\section*{How far up does the trap spectrum reach? The largest capture cross section in power-law cycling damage}

A power-law spectrum of capture cross sections $s$, with density proportional to $s^{-1-b}$ and $0<b<1$, can make trapped charge in a tunnel oxide grow as a power of the cycle number. This tutorial examines one assumption behind that law: that the spectrum continues to arbitrarily large cross sections. Once the fluence is large enough to fill nearly all traps at the cut-off, ending the spectrum at a finite value subtracts a nearly constant amount from the trapped density, which raises the apparent exponent.

\subsection*{The model and its power law}

Let $g(s)\,ds$ be the number of traps per unit oxide area with capture cross section between $s$ and $s+ds$. Let $F$ be the fluence, the number of electrons per unit area that have crossed the oxide. The premises are:
\begin{itemize}
\item the trap population is fixed, and all traps are empty at $F=0$;
\item each trap captures one electron, independently of the others, and keeps it;
\item every cycle, program and erase together, adds the same fluence $f$, so that $F=fn$ after $n$ cycles;
\item $g(s)=A\,s^{-1-b}$ with $0<b<1$.
\end{itemize}

The filled fraction $p$ of traps with cross section $s$ obeys $dp/dF=s(1-p)$, so $p=1-e^{-sF}$. If the spectrum covers all $s>0$, the trapped density is
\begin{equation}
N_0(F)=A\int_0^\infty s^{-1-b}\left(1-e^{-sF}\right)ds
=A F^b\int_0^\infty u^{-1-b}\left(1-e^{-u}\right)du ,
\label{eq:full}
\end{equation}
with $u=sF$. The integral converges at small $u$ because $b<1$ and at large $u$ because $b>0$. Integration by parts, with vanishing boundary terms, gives
\begin{equation}
N_0(F)=\frac{A\,\Gamma(1-b)}{b}\,F^b .
\label{eq:power}
\end{equation}

\subsection*{Where the assumption enters}

It enters at the upper limit of \eqref{eq:full}. The substitution $u=sF$ leaves an infinite limit infinite, so the remaining integral is a pure number and all dependence on fluence sits in $F^b$. If the spectrum stops at a largest cross section $s_m$, the upper limit becomes
\begin{equation}
x=s_mF=s_m f n ,
\end{equation}
and the integral itself depends on fluence. The other premises stay in place, including the extension of the spectrum down to $s=0$.

\subsection*{The first correction}

Subtract from \eqref{eq:full} the part that belongs to $s>s_m$:
\begin{equation}
N(F)=N_0(F)-A\int_{s_m}^\infty s^{-1-b}\,ds
+A\int_{s_m}^\infty s^{-1-b}e^{-sF}\,ds .
\label{eq:split}
\end{equation}
The first subtracted integral equals $s_m^{-b}/b$. It counts all the traps that the cut-off removes. The last integral corrects for those among them that would still have been empty. Since $s^{-1-b}\le s_m^{-1-b}$ over its range, it is smaller than $s_m^{-1-b}e^{-x}/F$. Its ratio to the first subtracted integral is therefore below $b\,e^{-x}/x$. Dropping it leaves
\begin{equation}
N(n)\simeq N_0(n)-\frac{A\,s_m^{-b}}{b}=N_0(n)\,(1-\delta),
\qquad
\delta=\frac{(s_m f n)^{-b}}{\Gamma(1-b)} .
\label{eq:corr}
\end{equation}

The correction is a constant offset in density. Its relative size $\delta$ falls with cycling because $N_0$ grows, and it falls with the same small exponent $b$.

The offset changes the slope of a log-log plot. Since $dN/d\ln n=bN_0$ at this order, the local exponent is
\begin{equation}
\frac{d\ln N}{d\ln n}=\frac{bN_0}{N}=\frac{b}{1-\delta} .
\label{eq:slope}
\end{equation}
It lies above $b$ and approaches $b$ from above as $n$ increases.

\subsection*{Size in a NAND tunnel oxide}

Take a model oxide with assumed exponent $b=$ 0.3, assumed fluence per cycle $f=$ 10¹³ cm$^{-2}$ and assumed largest cross section $s_m=$ 10⁻¹⁴ cm$^2$. Equations \eqref{eq:corr} and \eqref{eq:slope} then give:

\begin{center}
\begin{tabular}{cccc}
\hline
Cycles $n$ & $x=s_mfn$ & $\delta$ & Local exponent \\
\hline
100 & 10 & 0.386 & 0.489 \\
1000 & 100 & 0.194 & 0.372 \\
10000 & 1000 & 0.0970 & 0.332 \\
\hline
\end{tabular}
\end{center}

The cut-off lowers the trapped density by 38.6 \% at 100 cycles and by 9.70 \% at 10000 cycles. The integral dropped from \eqref{eq:split} is, at 100 cycles, less than a fraction 1.4 × 10⁻⁶ of the correction retained. This bound falls further as $x$ grows.

The local exponent falls quickly over the first hundred cycles and then only creeps down towards $b$, staying above it across the whole plotted range. The formula $b/(1-\delta)$ overshoots the full integral at the lowest cycle numbers and merges with it by 100 cycles. Both are plotted against $n$ with $b=$ 0.3, $f=$ 10¹³ cm$^{-2}$ and $s_m=$ 10⁻¹⁴ cm$^2$ held fixed.

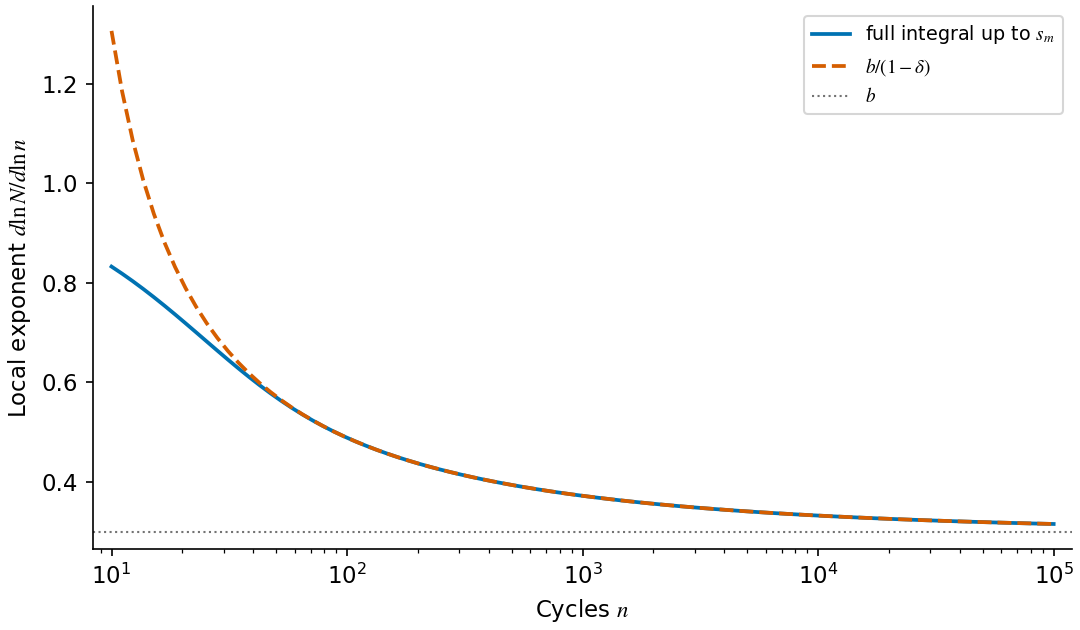

Two extrapolations to 10000 cycles show the consequence:
\begin{itemize}
\item Start from the density at 100 cycles and apply the pure law $n^b$ with the true $b$. The result is too low: the model density is larger by the factor $(1-\delta_3)/(1-\delta_1)=$ 1.47, where the subscripts number the table rows.
\item Draw a straight log-log line through the densities at 100 and 1000 cycles and extend it. The result is too high by the factor $(1-\delta_2)^2/[(1-\delta_1)(1-\delta_3)]=$ 1.17.
\end{itemize}

How many cycles bring the correction down to a chosen tolerance $\varepsilon$? Setting $\delta=\varepsilon$ in \eqref{eq:corr} gives
\begin{equation}
n_\varepsilon=\frac{1}{s_m f}\left[\varepsilon\,\Gamma(1-b)\right]^{-1/b} .
\end{equation}
For a tolerance of 5 \%, $n_\varepsilon$ is 9.10 × 10⁴ cycles, beyond the last row of the table. The condition $x\gg1$ is thus too weak a criterion for the pure power law; the relevant condition is $x^b\,\Gamma(1-b)\gg1$.

These percentages belong to the assumed parameters. A tenfold larger $s_m$, with $f$ and $b$ unchanged, multiplies each $\delta$ by $10^{-b}=$ 0.501.

\subsection*{Removing the offset from cycling data}

Because the correction is constant, differences between readings cancel it. Let $N_1,N_2,N_3$ be trapped densities at cycle numbers $n_1$, $rn_1$ and $r^2n_1$, with $r>1$. Write \eqref{eq:corr} as $N_i=a\,n_i^b-c$, where $c=A s_m^{-b}/b$. Then
\begin{equation}
\frac{N_3-N_2}{N_2-N_1}=r^b,
\qquad
b=\frac{1}{\ln r}\,\ln\frac{N_3-N_2}{N_2-N_1} .
\label{eq:three}
\end{equation}
The quantities $N_i+c$ form a geometric sequence, so $(N_2+c)^2=(N_1+c)(N_3+c)$. Solving for the offset gives
\begin{equation}
c=\frac{N_2^2-N_1N_3}{N_1+N_3-2N_2},
\qquad
\delta_i=\frac{c}{N_i+c} .
\label{eq:offset}
\end{equation}
A common scale factor in the three readings cancels from both $b$ and $\delta_i$, so any signal proportional to the trapped density will serve.

The procedure for a cycling test that meets the premises is:
\begin{enumerate}
\item Read the signal at three cycle numbers in constant ratio, such as 100, 1000 and 10000.
\item Obtain $b$ from \eqref{eq:three}, then $c$ and $\delta_1$ from \eqref{eq:offset}.
\item Recover the cut-off from $s_m f=[\Gamma(1-b)\,\delta_1]^{-1/b}/n_1$, and check that $b\,e^{-x}/x$ is small at $n_1$.
\item Extrapolate with $a\,n^b-c$, using $a=(N_1+c)/n_1^b$.
\end{enumerate}

Applied to the model's densities, computed from the full integral with its upper limit at $s_m$, step 2 returns an exponent of 0.300 and $\delta_1=$ 0.386. The straight log-log line through the first two densities has the slope 0.419. The difference between that slope and $b$ comes from the missing traps above $s_m$.